Dear colleague,

The energy in stochastic density functional theory carries two different errors: a noise, which changes from run to run, and a bias, which survives averaging over runs. I derive both for you here, find how each depends on the number of random vectors and on the size of the system, and evaluate them for a model water cluster.

Premises

I use Hartree atomic units and a spin-unpolarised system. The Kohn–Sham Hamiltonian H is a real symmetric matrix in a finite orthonormal basis of real functions φ_a(r), with eigenvalues ε_k. The matrix f = f(H) is its Fermi function at chemical potential μ, with eigenvalues f_k between 0 and 1. The density matrix per spin, the density and the electron number are

ρ(r,r′) = Σ_ab φ_a(r) f_ab φ_b(r′),  n(r) = 2ρ(r,r),  N = 2 Tr f.

The energy of a spin-summed density matrix D with density n is

E[D] = Tr(hD) + E_H[n] + E_loc[n],  (1)

E_H = ½ ∬ n(r)n(r′)/|r − r′| d³r d³r′,

E_loc = −C ∫ n^(4/3) d³r,  C = (3/4)(3/π)^(1/3).

Here h contains the kinetic energy and the ionic potential, E_H is the Hartree energy and E_loc is the local-density exchange energy. Potentials vanish at infinity, and the constant ion–ion repulsion is omitted. I take H to be self-consistent for D = 2f, so that H = h + v_H + v_loc, where the two potentials are the functional derivatives of E_H and E_loc at the density n.

Both H and μ are held fixed: they do not depend on the random vectors, and the sampled density is not rescaled to N electrons. The matrix √f is applied without truncation.

Draw I independent vectors χ_i whose components are independent real Gaussian numbers of mean 0 and variance 1. Form η_i = √f χ_i and the corresponding functions η_i(r) = Σ_a (η_i)_a φ_a(r). The estimators, marked by a hat, are

D̂ = (2/I) Σ_i η_i η_iᵀ,  n̂(r) = (2/I) Σ_i η_i(r)²,  Ê = E[D̂].  (2)

Angle brackets denote the average over the random vectors.

Mean and covariance of the density

Since ⟨χχᵀ⟩ is the unit matrix, ⟨ηηᵀ⟩ = √f √f = f. Hence ⟨D̂⟩ = 2f and ⟨n̂⟩ = n: the density, and every quantity linear in D̂, is unbiased.

Each η is linear in χ and is therefore Gaussian with zero mean. Isserlis's theorem for such variables gives

⟨η_a η_b η_c η_d⟩ = f_ab f_cd + f_ac f_bd + f_ad f_bc.

The first term is the product of the means of η_a η_b and η_c η_d, and it drops out of their covariance. Different vectors are independent, so the I terms of (2) contribute separately, each with the weight (2/I)². Thus

Cov(D̂_ab, D̂_cd) = (4/I)(f_ac f_bd + f_ad f_bc).  (3)

Multiply by φ_a(r)φ_b(r)φ_c(r′)φ_d(r′) and sum over the four indices. Each of the two terms becomes ρ(r,r′)², so

Cov(n̂(r), n̂(r′)) = 8ρ(r,r′)²/I.  (4)

At r′ = r this is 2n(r)²/I. The relative noise of the density at a point is therefore √(2/I), whatever the size of the cluster.

The noise of the energy

For a real symmetric matrix A, contracting (3) with A_ab A_cd gives

Var Tr(AD̂) = (8/I) Tr(fAfA).  (5)

With A the unit matrix, this shows that the sampled electron number fluctuates, with variance (8/I) Σ_k f_k².

Now put δD = D̂ − 2f and δn = n̂ − n, and expand (1) about D = 2f. The first derivative of E is h + v_H + v_loc, which is H by self-consistency, so

Ê − E = Tr(H δD) + ½ ∬ E″(r,r′) δn(r) δn(r′) d³r d³r′ + …,  (6)

where E″ is the second functional derivative of the nonlinear terms. By (3), δD is of order 1/√I. For a given cluster and large I, the first term of (6) is thus the leading fluctuation, and I call its standard deviation σ the noise. Since f commutes with H, equation (5) gives

σ² = (8/I) Σ_k f_k² ε_k².

Define an energy scale ε₀ by ε₀² = (2/N) Σ_k f_k² ε_k². Then σ² = 4Nε₀²/I, and

σ/N = 2ε₀/√(IN).  (7)

Because Σ_k f_k² ≤ Σ_k f_k = N/2, the scale ε₀ cannot exceed the largest |ε_k|. For occupations 0 and 1 it is the root mean square of the occupied levels, measured from the vacuum level. In a family of clusters with a common ε₀, the noise per electron falls as 1/√(IN).

The bias

The first term of (6) has zero mean, but the second does not. The third and fourth central moments of an average of I independent terms are of order 1/I². For a functional with bounded derivatives through fourth order, Taylor's theorem therefore gives the bias ΔE = ⟨Ê⟩ − E as

ΔE = ½ Tr(E″ Cov) + O(1/I²)
= (4/I) ∬ E″(r,r′) ρ(r,r′)² d³r d³r′ + O(1/I²),  (8)

where the trace stands for the double integral and I have inserted (4). The two nonlinear terms of (1) can also be averaged directly, for any I and without the premise on the derivatives.

The Hartree energy is quadratic in n, so its expansion ends at second order, with E″ = 1/|r − r′|. Its bias is

ΔE_H = (4/I) ∬ ρ(r,r′)²/|r − r′| d³r d³r′.

Compare this with the exact-exchange (Fock) energy of the same density matrix. Each spin contributes −½ ∬ ρ²/|r − r′|, so the two spins together give

E_x = −∬ ρ(r,r′)²/|r − r′| d³r d³r′.

It follows that

ΔE_H = 4|E_x|/I.  (9)

The sampled Hartree energy is too high on average. The Fock integral enters through the covariance (4), although the functional (1) contains no Fock term.

For the local term, note that at a given point the η_i(r) are I independent Gaussian numbers of variance n(r)/2. Hence n̂(r) = n(r)X/I, where X has the chi-squared distribution with I degrees of freedom. Its probability density is proportional to X^(I/2 − 1) exp(−X/2), and Euler's integral for the gamma function gives

g = ⟨(X/I)^(4/3)⟩ = (2/I)^(4/3) Γ(I/2 + 4/3)/Γ(I/2).

This factor is the same at every point. With Stirling's series for large I,

ΔE_loc = (g − 1)E_loc = 4E_loc/(9I) + O(1/I²).  (10)

You can recover the leading term from (8): insert E″ = −(4/9)C n^(−2/3) δ(r − r′) and ρ(r,r)² = n²/4. Since E_loc is negative, this term opposes the Hartree bias. The total bias of (1) is the sum of (9) and (10).

Why the Hartree bias per electron survives in a large cluster

Orthonormality of the basis gives ∬ ρ² d³r d³r′ = Tr f², so ρ²/Tr f² is a probability density for pairs of points. Let ℓ be the mean of |r − r′| with this weight; it measures the range of the density matrix. Jensen's inequality says that the mean of 1/|r − r′| is at least 1/ℓ, so |E_x| ≥ Tr f²/ℓ. For occupations 0 and 1 we have Tr f² = N/2, and (9) gives

ΔE_H/N ≥ 2/(Iℓ).  (11)

For an upper bound, split the exchange integral at any distance L. Pairs farther apart than L contribute at most Tr f²/L ≤ N/(2L). For closer pairs use the Cauchy–Schwarz inequality, ρ(r,r′)² ≤ n(r)n(r′)/4 ≤ n(r)n_max/4, where n_max is the largest density. The integral of 1/|r − r′| over a sphere of radius L about r is 2πL², so these pairs contribute at most πL² n_max N/2. Hence

ΔE_H/N ≤ (2/I)(1/L + πL² n_max).  (12)

If ℓ and n_max stay bounded as the cluster grows, (11) and (12) confine the Hartree bias per electron between two size-independent multiples of 1/I. In this sense it is intensive, while the noise per electron in (7) decreases with N.

This also tells you how to combine runs. Averaging the energies of K independent runs divides the noise by √K and leaves the bias unchanged. Pooling their vectors into one D̂ before evaluating the energy replaces I by KI in both errors.

A model water cluster

Take M molecules, each with eight valence electrons in four orbitals, so that N = 8M. With r measured from the centre of a molecule, the model orbitals are

φ_s = (πλ²)^(−3/4) exp(−r²/(2λ²))

and three p orbitals, √2 (x/λ)φ_s and its partners in y and z. I assume a width λ = 0.5 Å, an s level ε_s = −25 eV and a threefold p level ε_p = −10 eV. These levels have f_k = 1 and all others have f_k = 0. Products of orbitals on different molecules are set to zero, and h is defined as H − v_H − v_loc, which makes the model self-consistent. The numbers below belong to this model.

Without overlap, E_x and E_loc are sums of equal molecular contributions. For one molecule, with lengths in units of λ,

ρ(r,r′) = π^(−3/2) exp(−(r² + r′²)/2) (1 + 2 r·r′).

Change to the vectors R = (r + r′)/2 and q = r − r′, a transformation of unit Jacobian, and write u = 2R² and w = q²/2. Then

ρ² = π^(−3) exp(−u − w) (1 + u − w)².

The weight exp(−u) d³R has the total (π/2)^(3/2), and with it u and u² have the means 3/2 and 15/4. The weight exp(−w) d³q/|q| has the total 4π, and with it w and w² have the means 1 and 2. The mean of (1 + u − w)² = 1 + u² + w² + 2u − 2w − 2uw is therefore 1 + 15/4 + 2 + 3 − 2 − 3 = 19/4. Restoring λ,

|E_x|/M = (19/4) √(2/π)/λ,

which is 109 eV. Radial quadrature of the molecular density n = 2π^(−3/2) λ^(−3) (1 + 2r²/λ²) exp(−r²/λ²) gives E_loc/M = −101 eV. The scale in (7) is ε₀ = √((ε_s² + 3ε_p²)/4) = 15.2 eV.

Choose I = 1000 vectors. By (9) the Hartree bias is 54.6 meV per electron, and by (10) the local-exchange bias is −5.59 meV per electron. Their sum is ΔE/N = 49.0 meV for every M. The noise per electron, from (7), is

σ/N = 120 meV for M = 8,
σ/N = 42.5 meV for M = 64,
σ/N = 15.0 meV for M = 512.

Equating (7) to ΔE/N shows that noise and bias are equal at

M* = ε₀²/(2I (ΔE/N)²),

which here is about 48 molecules. The smallest of the three clusters has more noise than bias, and the other two have more bias than noise. For M = 512, the mean of your runs would lie 3.3 times the single-run noise σ above the energy you set out to compute.

The number of molecules M runs along the horizontal axis of the figure, where I plot the noise and the bias per electron of this model for I = 1000 and for I = 10000 vectors. The noise falls as 1/√M while the bias stays level, so the bias dominates beyond their crossing, at M* ≈ 48 for the smaller I. The larger I lowers the bias more than the noise, but this only moves the crossing to about 480 molecules.

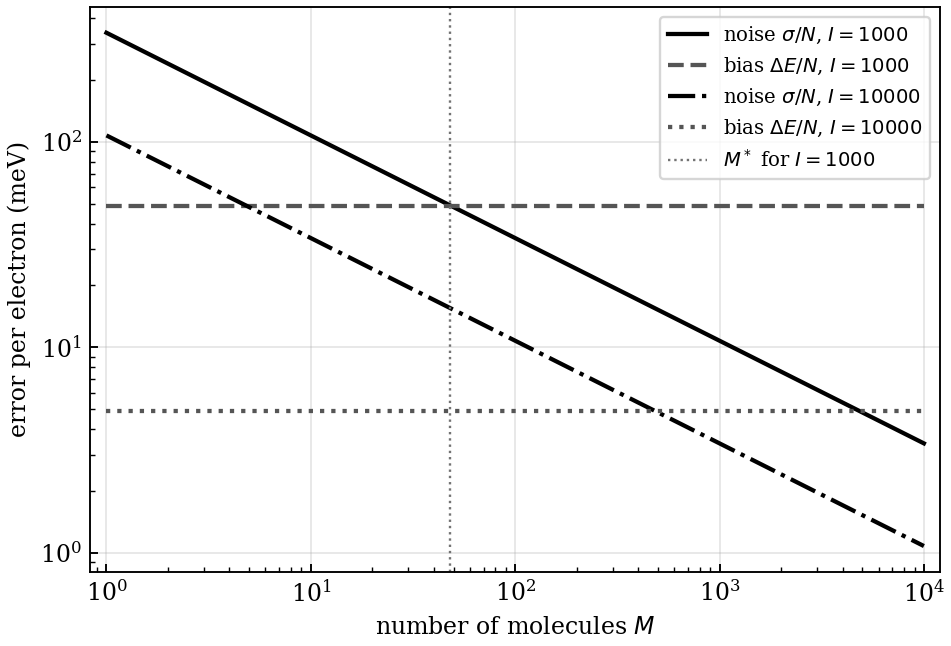

